\section*{Graphene plasmons above a gold gate: dispersion and confinement}

\subsection*{Statement}

A doped graphene sheet lies in the plane $z=0$, a distance $d$ above a gold gate. The relative permittivity is $\varepsilon_1$ above the sheet and $\varepsilon_2$ between sheet and gate. Fields vary as $e^{i(qx-\omega t)}$, the electron charge is $-e$ with $e>0$, and SI units are used. The sheet holds $n$ conduction electrons per area with energy $\hbar v k$, counted from the band crossing. Then
\begin{equation}
k_F=\sqrt{\pi n},\qquad E_F=\hbar v k_F ,
\label{kf}
\end{equation}
and the undamped plasmon obeys
\begin{equation}
\omega^2=\frac{e^2E_F}{\pi\varepsilon_0\hbar^2}\,\frac{q}{S(q)},\qquad
S(q)=\varepsilon_1+\varepsilon_2\coth(qd).
\label{disp}
\end{equation}
With $k_0=\omega/c$ and the fine-structure constant $\alpha=e^2/(4\pi\varepsilon_0\hbar c)$, the compression of the wavelength relative to light in vacuum is
\begin{equation}
\frac{q}{k_0}=\frac{\hbar\omega\,S(q)}{4\alpha E_F}.
\label{comp}
\end{equation}
For a relaxation time $\tau$ and to first order in $1/(\omega\tau)$,
\begin{equation}
\frac{\mathrm{Im}\,q}{\mathrm{Re}\,q}=\frac{1}{p\,\omega\tau},\qquad
p=1+\frac{\varepsilon_2\,qd}{S(q)\sinh^2(qd)} .
\label{damp}
\end{equation}
In $p$ and $S$ the real part of $q$ is meant.

Two limits follow. For a remote gate, $qd\to\infty$, write $\varepsilon=(\varepsilon_1+\varepsilon_2)/2$. Then
\begin{equation}
\omega^2=\frac{e^2E_F\,q}{2\pi\varepsilon_0\varepsilon\hbar^2},\qquad
\frac{q}{k_0}=\frac{\varepsilon\hbar\omega}{2\alpha E_F},\qquad p=1 ,
\label{far}
\end{equation}
so $\omega\propto n^{1/4}q^{1/2}$. For a close gate, $qd\to0$,
\begin{equation}
\omega=s\,q,\qquad s^2=\frac{e^2E_F\,d}{\pi\varepsilon_0\varepsilon_2\hbar^2},\qquad p=2 ,
\label{near}
\end{equation}
so $\omega\propto n^{1/4}q$.

\emph{Premises.} The gold is an ideal equipotential. The field is quasi-static, $q\gg k_0$. The sheet responds locally, $vq\ll\omega$, through its intraband current alone, and $k_BT\ll E_F$.

\emph{Example.} The sheet is suspended in vacuum, $\varepsilon_1=\varepsilon_2=1$, at $d=$ 5 nm above the gate. The carrier density is 0.1 nm$^{-2}$ and the plasmon energy $\hbar\omega$ is 100 meV. The band velocity $v$ is assumed to be 1 nm/fs and the relaxation time is assumed to be 200 fs. Equations (\ref{kf}) to (\ref{damp}) give a Fermi energy of 369 meV, a plasmon wavelength $2\pi/q$ of 189 nm, a compression $q/k_0$ of 65.6 and a damping ratio $\mathrm{Im}\,q/\mathrm{Re}\,q$ of 0.0179. The ratio $vq/\omega$ that enters the locality premise is 0.219.

\subsection*{Wrong attempt: the result of this section is false}

The task is to find the plasmon wavelength of the example. False quantities carry a tilde.

The occupied states fill a disc in the plane of wave vectors. One state takes up an area $(2\pi)^2$ of that plane per unit area of the sheet, so the attempt writes
\begin{equation}
n=\frac{\pi\tilde k_F^2}{(2\pi)^2}
\quad\Longrightarrow\quad
\tilde k_F=2\sqrt{\pi n}.
\label{wrong}
\end{equation}
The Fermi energy becomes $\tilde E_F=\hbar v\tilde k_F$, which is 738 meV. The attempt inserts this energy into the dispersion relation (\ref{disp}),
\begin{equation}
\omega^2=\frac{e^2\tilde E_F}{\pi\varepsilon_0\hbar^2}\,
\frac{\tilde q}{\varepsilon_1+\varepsilon_2\coth(\tilde qd)},
\label{wrongdisp}
\end{equation}
and solves for $\tilde q$ at the given frequency. It reports a wavelength of 274 nm and a compression of 45.3. Both numbers are wrong.

\subsection*{Symptom}

Write the sheet conductivity as $\sigma=iD/(\omega+i/\tau)$. The weight $D$ can be expressed in two ways, both proved below:
\begin{equation}
D=\frac{e^2E_F}{\pi\hbar^2},\qquad
D=\frac{e^2nv}{\hbar k_F}.
\label{two}
\end{equation}
The first form contains the number of states per wave vector. The second contains the carrier density and an average over the disc, and it holds for any degeneracy. The two must agree.

With $\tilde k_F$ they do not. The first form gives $2e^2v\sqrt{n/\pi}/\hbar$, while the second gives $e^2v\sqrt{n/\pi}/(2\hbar)$. The ratio is 4, whatever the density and the band velocity. With $k_F=\sqrt{\pi n}$ the two forms agree for every $n$ and $v$, so a wrong value of either input cannot cause the mismatch.

\subsection*{Faulty line}

The fault is the first equality in (\ref{wrong}). It places one electron at each wave vector. In graphene each wave vector of the disc, measured from its band crossing, stands for four states: two spins in each of two valleys. The attempt drops this factor in $k_F$ but keeps it in (\ref{disp}), whose prefactor was derived with four states.

Dropping the factor in both places would hide the symptom without curing the fault. For a degeneracy $g$ used throughout, the two forms agree at
\begin{equation}
D_g=\frac{e^2v}{\hbar}\sqrt{\frac{gn}{4\pi}} ,
\label{dg}
\end{equation}
and $g=1$ gives half the weight of $g=4$. The comparison therefore tests whether $g$ is used consistently. It does not fix the value of $g$; here counting spins and valleys gives $g=4$.

\subsection*{Mended derivation}

\emph{Count of states.} With $g$ states at each wave vector,
\begin{equation}
n=g\,\frac{\pi k_F^2}{(2\pi)^2}=\frac{g\,k_F^2}{4\pi}.
\label{count}
\end{equation}
For $g=4$ this is $n=k_F^2/\pi$, which proves (\ref{kf}).

\emph{Conductivity.} A field $E$ along $x$ shifts the disc by $\delta k$, where
\begin{equation}
\hbar\left(\frac1\tau-i\omega\right)\delta k=-eE .
\label{shift}
\end{equation}
An electron at angle $\theta$ has the velocity component $v_x=v\cos\theta=vk_x/k$, whose derivative is $\partial v_x/\partial k_x=v\sin^2\theta/k$. The filled valence band carries no intraband current. To first order in $\delta k$, the sheet current density is
\begin{equation}
K=-e\,\delta k\,\frac{g}{(2\pi)^2}\int_0^{2\pi}\!\!\int_0^{k_F}
\frac{v\sin^2\theta}{k}\,k\,dk\,d\theta
=-e\,\delta k\,\frac{g\,v k_F}{4\pi}.
\label{current}
\end{equation}
Insert $\delta k$ from (\ref{shift}) and use $1/(1/\tau-i\omega)=i/(\omega+i/\tau)$:
\begin{equation}
\sigma=\frac{K}{E}=\frac{i}{\omega+i/\tau}\,\frac{g\,e^2vk_F}{4\pi\hbar}.
\label{sigma}
\end{equation}
Setting $g=4$ and $\hbar vk_F=E_F$ gives the first form in (\ref{two}). Replacing $gk_F/(4\pi)$ by $n/k_F$, from (\ref{count}), gives the second. Eliminating $k_F$ instead gives (\ref{dg}).

\emph{Electrostatics.} The potential must satisfy Laplace's equation on both sides of the sheet, be continuous at $z=0$, vanish at the gate and vanish far above. With amplitude $\phi_0$ in the sheet,
\begin{equation}
\phi=\phi_0e^{-qz}\quad(z>0),\qquad
\phi=\phi_0\frac{\sinh q(z+d)}{\sinh qd}\quad(-d<z<0).
\label{phi}
\end{equation}
The jump of the normal displacement equals the sheet charge density $\rho$:
\begin{equation}
\rho=\varepsilon_0\,q\,S(q)\,\phi_0 .
\label{gauss}
\end{equation}
Charge conservation gives $\rho=qK/\omega$. The field in the sheet is $E=-iq\phi_0$, so
\begin{equation}
\rho=-\frac{i\,q^2\sigma}{\omega}\,\phi_0 .
\label{cont}
\end{equation}

\emph{Dispersion.} Equating (\ref{gauss}) and (\ref{cont}) and inserting $\sigma=iD/(\omega+i/\tau)$ with $D=e^2E_F/(\pi\hbar^2)$ yields
\begin{equation}
\omega\left(\omega+\frac i\tau\right)=F(q),\qquad
F(q)=\frac{e^2E_F}{\pi\varepsilon_0\hbar^2}\,\frac{q}{S(q)} .
\label{complex}
\end{equation}
Without damping this is (\ref{disp}). Solving (\ref{disp}) for $q/\omega$ and multiplying by $c$ gives (\ref{comp}). As $qd\to\infty$, $S\to\varepsilon_1+\varepsilon_2$. As $qd\to0$, $q/S\to q^2d/\varepsilon_2$. These limits give the dispersion relations in (\ref{far}) and (\ref{near}).

\emph{Damping.} Let $q=q'+iq''$ with $q''\ll q'$. To first order, the imaginary part of (\ref{complex}) reads $q''F'(q')=\omega/\tau$, and the real part reads $F(q')=\omega^2$. Hence
\begin{equation}
\frac{q''}{q'}=\frac{1}{\omega\tau}\,\frac{F(q')}{q'F'(q')}=\frac1{p\,\omega\tau},
\qquad p=\frac{d\ln F}{d\ln q}.
\label{pdef}
\end{equation}
Differentiating $\ln q-\ln S(q)$ gives the expression for $p$ in (\ref{damp}), with the limits 1 and 2 stated above.

\subsection*{Size of the error}

The slip doubles $E_F$. At fixed $q$, equation (\ref{disp}) then gives a frequency too high by the factor $\sqrt2$, or 41 percent, for every gate distance.

At fixed frequency the gate distance matters. For positive $\varepsilon_1$ and $\varepsilon_2$,
\begin{equation}
0<p-1<\frac{qd}{\sinh(qd)\cosh(qd)}=\frac{2qd}{\sinh(2qd)}<1 .
\label{bound}
\end{equation}
So $p$ lies between 1 and 2, and $F$ rises with $q$, which makes the solution $q$ unique. Doubling the prefactor requires $q/S(q)$ to fall to half its value, and therefore
\begin{equation}
\ln2=\int_{\ln\tilde q}^{\ln q}p\;d\ln q_1
\quad\Longrightarrow\quad
\sqrt2<\frac{q}{\tilde q}<2 ,
\label{range}
\end{equation}
where $p$ is taken at the integration variable $q_1$. The false wavelength is too long by a factor between $\sqrt2$, the close-gate limit, and 2, the remote-gate limit.

For the sheet 5 nm above the gold gate, the numbers are as follows.

\begin{center}
\begin{tabular}{lcc}
Quantity & Correct & False \\
\hline
Fermi energy (meV) & 369 & 738 \\
Plasmon wavelength (nm) & 189 & 274 \\
Decay length $1/q$ above the sheet (nm) & 30.1 & 43.6 \\
Compression $q/k_0$ & 65.6 & 45.3
\end{tabular}
\end{center}

The false wavelength is too long by the factor 1.45, an error of 45 percent. The same factor stretches the decay length of the potential above the sheet, so the slip understates the confinement.

With a remote gate and the same sheet, the correct wavelength would be 668 nm and the compression 18.6. The gate thus raises the compression by the factor 3.53, because $\coth(qd)>1$ makes $S(q)$ larger.

The gate distance $d$ is varied in the plot of the correct compression $q/k_0$, with the suspended sheet held at $n=$ 0.1 nm$^{-2}$, $v=$ 1 nm/fs and $\hbar\omega=$ 100 meV. The full result lies above both limits, approaching (\ref{near}) for a close gate and (\ref{far}) for a remote one. The two limits cross at $d=$ 53 nm, so the example lies on the close-gate side.

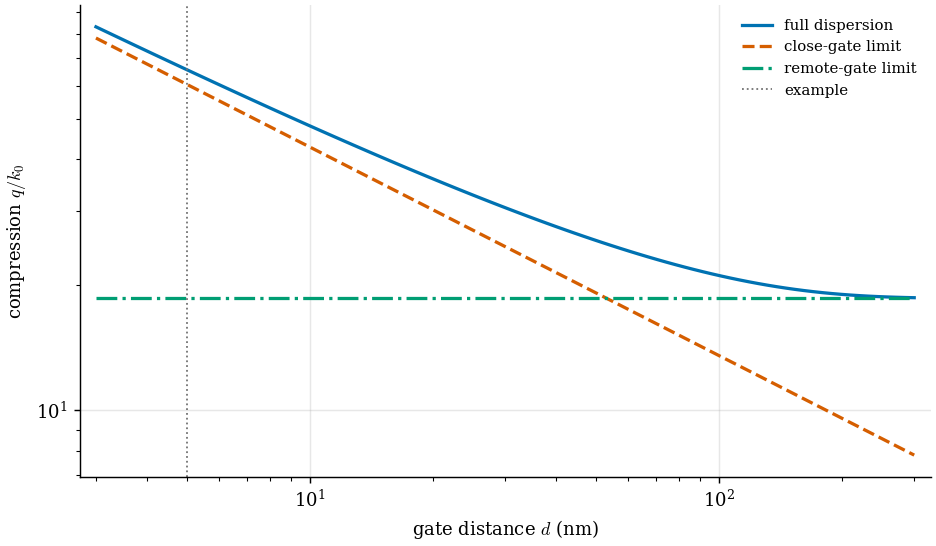

The slip also spoils a density inferred from a plasmon. A measured pair of $\omega$ and $q$ fixes $E_F$ through (\ref{disp}), and with a known $v$ it fixes $k_F$. Reading $k_F$ as $2\sqrt{\pi n}$ instead of $\sqrt{\pi n}$ then returns one quarter of the true carrier density.